NITROGEN FRACTION IN GaPN AGAINST GROWTH RATE: x = J/(G + k)

1. MODEL AND CONVENTIONS

Alloy: GaP₁₋ₓNₓ. x = fraction of group-V sites in the solid that hold N.

Monolayer: one Ga plane plus one group-V plane.

Column: the stack of group-V sites above one point of the surface. Its uppermost site is the top site; it holds N or P.

Three rates, all in s⁻¹, all constant in time:

J = rate at which N takes over a top site that holds P. This is the N supply per site. N arriving at a top site that already holds N changes nothing.

k = rate at which N on a top site desorbs. P refills the site at once.

G = rate at which a column receives its next monolayer. The old top site is buried; the new top site starts with P.

Burial is random: in a short time dt every column has the same chance G dt of being covered, whatever its top site holds and however long that site has been exposed. The mean exposure of a site is then 1/G.

Buried N stays where it is.

Dilute alloy: r ≪ 1, where r = J/(G + k).

Claim: under these premises the steady solid fraction is

x = J/(G + k).

Limits, at fixed J and k:
G ≫ k: x → J/G, falling as 1/G.
k ≫ G: x → J/k, independent of G.

2. ROUTE 1: BALANCE OF A POPULATION

Method: count N over many columns, write a rate equation, solve it.

Step 1. Coverage.
Let θ(t) be the fraction of top sites that hold N. In time dt:

gain by supply: J(1 − θ) dt, since P-occupied sites accept N;
loss by desorption: kθ dt;
loss by burial: Gθ dt, since a buried N site is replaced by a P site at the top.

Hence

dθ/dt = J(1 − θ) − (G + k)θ.

Step 2. Solution.
Collect the terms in θ:

dθ/dt = J − λθ, with λ = J + G + k.

For initial coverage θ₀,

θ(t) = J/λ + (θ₀ − J/λ) exp(−λt).

Since λ > 0, the second term decays for every θ₀. The steady coverage is

θ = J/(J + G + k).

Step 3. From surface to solid.
Take M columns. In time dt, MG dt group-V sites are buried. Burial does not distinguish N from P, so MGθ dt of these sites hold N. The ratio is the composition of the new solid:

x = MGθ dt / (MG dt) = θ.

G cancels in this ratio. It remains in x through θ, because burial also empties the surface of N.

Step 4. Dilute alloy.
Divide numerator and denominator by G + k:

x = r/(1 + r), r = J/(G + k).

Then r/x = 1 + r. Replacing x by r overstates x by the fraction r of its value. For r ≪ 1,

x = J/(G + k).

Check by counting N atoms: in the dilute alloy supply J equals burial Gx plus desorption kx. Thus J = (G + k)x, the same law.

3. ROUTE 2: THE LAST EVENT BEFORE BURIAL

Method: take one site at the moment it is buried and look back in time. No rate equation for the coverage is used.

Step 1. Three clocks.
Give one column three independent Poisson clocks:

clock N, rate J: after it rings, the top site holds N;
clock D, rate k: after it rings, the top site holds P;
clock B, rate G: after it rings, there is a new top site, holding P.

A ring of N on an N site changes nothing, nor does a ring of D on a P site. The clocks therefore reproduce the model: P sites turn into N sites at rate J, and N sites lose their N at rate k.

Consequence: the content of the top site is fixed by the most recent ring. If that ring came from clock N, the site holds N. If it came from D or B, the site holds P. Earlier rings do not matter.

Step 2. Look back from burial.
Let clock B ring now and bury the site. For a Poisson clock, a ring now does not alter the statistics of earlier rings. The buried site holds N if the latest earlier ring, of any clock, came from clock N.

Let that ring lie between a and a + da before the burial. Two things are required:

clock N rang in this interval: probability J da;
no clock rang during the later time a: probability exp(−Ja) exp(−ka) exp(−Ga).

The second condition includes clock B. No new layer arrived in between, so the N atom sits on the very site now being buried.

Step 3. Sum over ages.
Different ages of the latest ring exclude each other, so their probabilities add. For growth that has run for a long time,

x = ∫₀^∞ J exp[−(J + G + k)a] da = J/(J + G + k).

This probability is the same for every buried site in steady growth. It is therefore the mean N fraction of the solid.

Step 4. Dilute alloy, by bounds.
For a ≥ 0: 1 − Ja ≤ exp(−Ja) ≤ 1. Insert both bounds into the integral.

Upper bound: ∫₀^∞ J exp[−(G + k)a] da = r.

Lower bound: r − ∫₀^∞ J²a exp[−(G + k)a] da = r − r².

Hence r − r² ≤ x ≤ r. For r ≪ 1 the bounds close on

x = J/(G + k).

Start-up: if growth began on pure GaP a time t ago, the integral stops at a = t and gives

x(t) = [J/(J + G + k)] {1 − exp[−(J + G + k)t]}.

This is the solution of Route 1 with θ₀ = 0. The two methods agree during the transient as well as in the steady state.

4. READING THE LAW

Captured share. Per column and unit time, J atoms are supplied and Gx are buried. The buried share is

Gx/J = G/(G + k),

and the desorbed share is k/(G + k). Fast growth buries N before it can leave. The same supply is then spread over more layers, which gives x → J/G.

Local exponent. At fixed J and k,

d ln x / d ln G = −G/(G + k).

It runs from 0 at G ≪ k to −1 at G ≫ k, and equals −1/2 at G = k.

Size of the error in each limit:

(J/G)/x = 1 + k/G,
(J/k)/x = 1 + G/k.

Both limiting forms lie above x. At G = k each is twice too large.

Straight line. Invert the law:

1/x = G/J + k/J.

Against G, 1/x has slope 1/J and intercept k/J. Two runs with equal J and k, at growth rates G₁ and G₂ with fractions x₁ and x₂, give both parameters:

J = (G₂ − G₁)/(1/x₂ − 1/x₁),
k = J/x₁ − G₁.

5. MODEL CASE AT 650 °C

Temperature: T = (650 + 273.15) K = 923.15 K.

Take a desorption rate of Arrhenius form, k = ν exp(−E/k_B T), where k_B is the Boltzmann constant. Assumed parameters: ν = 10¹³ s⁻¹, E = 2.4 eV, and supply J = 0.005 s⁻¹. The numbers below belong to this model.

Desorption rate: k = 0.790 s⁻¹.
Fast-desorption limit: J/k = 0.633 %.

Three growth rates, with J and k held fixed:

(a) G = 0.05 s⁻¹
x = 0.595 %; J/G = 10 %; exponent −0.0595.

(b) G = 0.5 s⁻¹
x = 0.388 %; J/G = 1 %; exponent −0.388.

(c) G = 5 s⁻¹
x = 0.0864 %; J/G = 0.100 %; exponent −0.864.

Case (a) has k > 10G: desorption controls x. Case (c) has G > 5k: burial controls x.

Each step in the list raises G by a factor of 10. From (a) to (b), x falls by a factor of 1.54; from (b) to (c), by a factor of 4.49. The fall steepens as G passes k.

Nitrogen fraction x is plotted against growth rate G, with J = 0.005 s⁻¹ and k = 0.790 s⁻¹ held fixed, together with the limiting forms J/k and J/G. The curve leaves the level J/k as G nears k and then bends towards J/G, staying below both. The two limits cross at G = k, where x is half their common value.

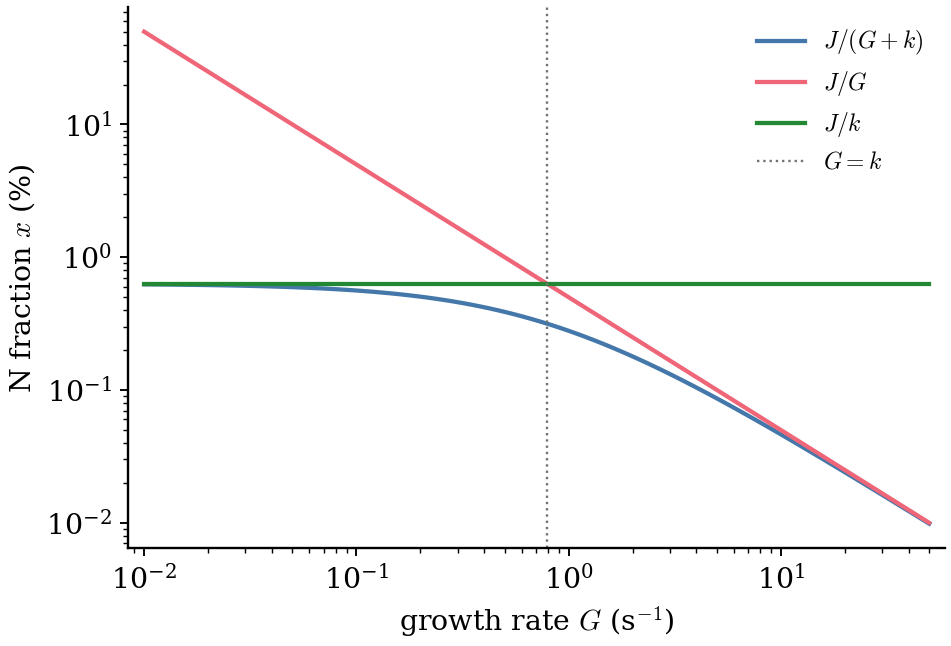

To keep the x of case (a) at the growth rate of case (c), J must rise by the factor (G_c + k)/(G_a + k) = 6.89.

Dilute premise: r is largest in case (a) and stays below 1 %. By Route 1, Step 4, the dilute law overstates x by less than 1 % of its value in all three cases.

6. WHAT EACH ROUTE ASSUMES

Both routes:

constant J, G and k;
at most one N per top site;
desorption at a rate k that does not depend on how long the N atom has been there;
immediate refilling by P;
no N on a newly formed top site;
no exchange after burial;
growth long enough for the start-up transient to decay;
r ≪ 1 for the final form.

Without the last premise both give x = J/(J + G + k).

Route 1 assumes in addition:

Many columns, so that θ can be treated as a smooth average.

Equal composition of buried and exposed top sites. This is the step x = θ. It holds because the chance of burial is the same for N and P sites.

It does not need independent columns. Neighbours may be buried together, since the equation contains averages alone.

Route 2 assumes in addition:

Independent Poisson clocks on a column. This gives the exponential probability of no ring and lets the three factors multiply.

It does not need the step x = θ, because it evaluates the site at burial. Nor does it need independent columns: the mean of many equal probabilities is that same probability.

Test of the burial premise. Replace random burial by regular burial: each site is exposed for exactly 1/G and then covered. The mean exposure is unchanged. Keep the alloy dilute.

Looking back as in Route 2, N can have arrived at any age up to 1/G and must have escaped desorption since:

x_reg = ∫₀^(1/G) J exp(−ka) da = (J/k)[1 − exp(−k/G)].

The limits J/G and J/k survive. The form between them changes. Put u = k/G > 0. Since exp(u) > 1 + u,

1 − exp(−u) > u/(1 + u), hence x_reg > J/(G + k).

At G = k the ratio of x_reg to J/(G + k) is 2(1 − 1/e) = 1.26.

Where Route 1 breaks: a site exposed for time t holds N with probability (J/k)[1 − exp(−kt)]. Averaged over the exposure, the coverage is

θ_reg = (J/k){1 − (G/k)[1 − exp(−k/G)]}.

The atom count still closes: J = Gx_reg + kθ_reg. But x_reg ≠ θ_reg, because sites are buried at their greatest age, when they hold the most N. For k → 0, x_reg → J/G while θ_reg → J/(2G), a factor of 2.

Where Route 2 changes: the factor exp(−Ga) is replaced by a sharp cut-off at a = 1/G.

Back to random burial: average the regular result over exposure times τ with density G exp(−Gτ):

∫₀^∞ G exp(−Gτ) (J/k)[1 − exp(−kτ)] dτ = (J/k)[1 − G/(G + k)] = J/(G + k).

The sum G + k in the denominator thus rests on random burial. The two limiting laws hold for regular burial too.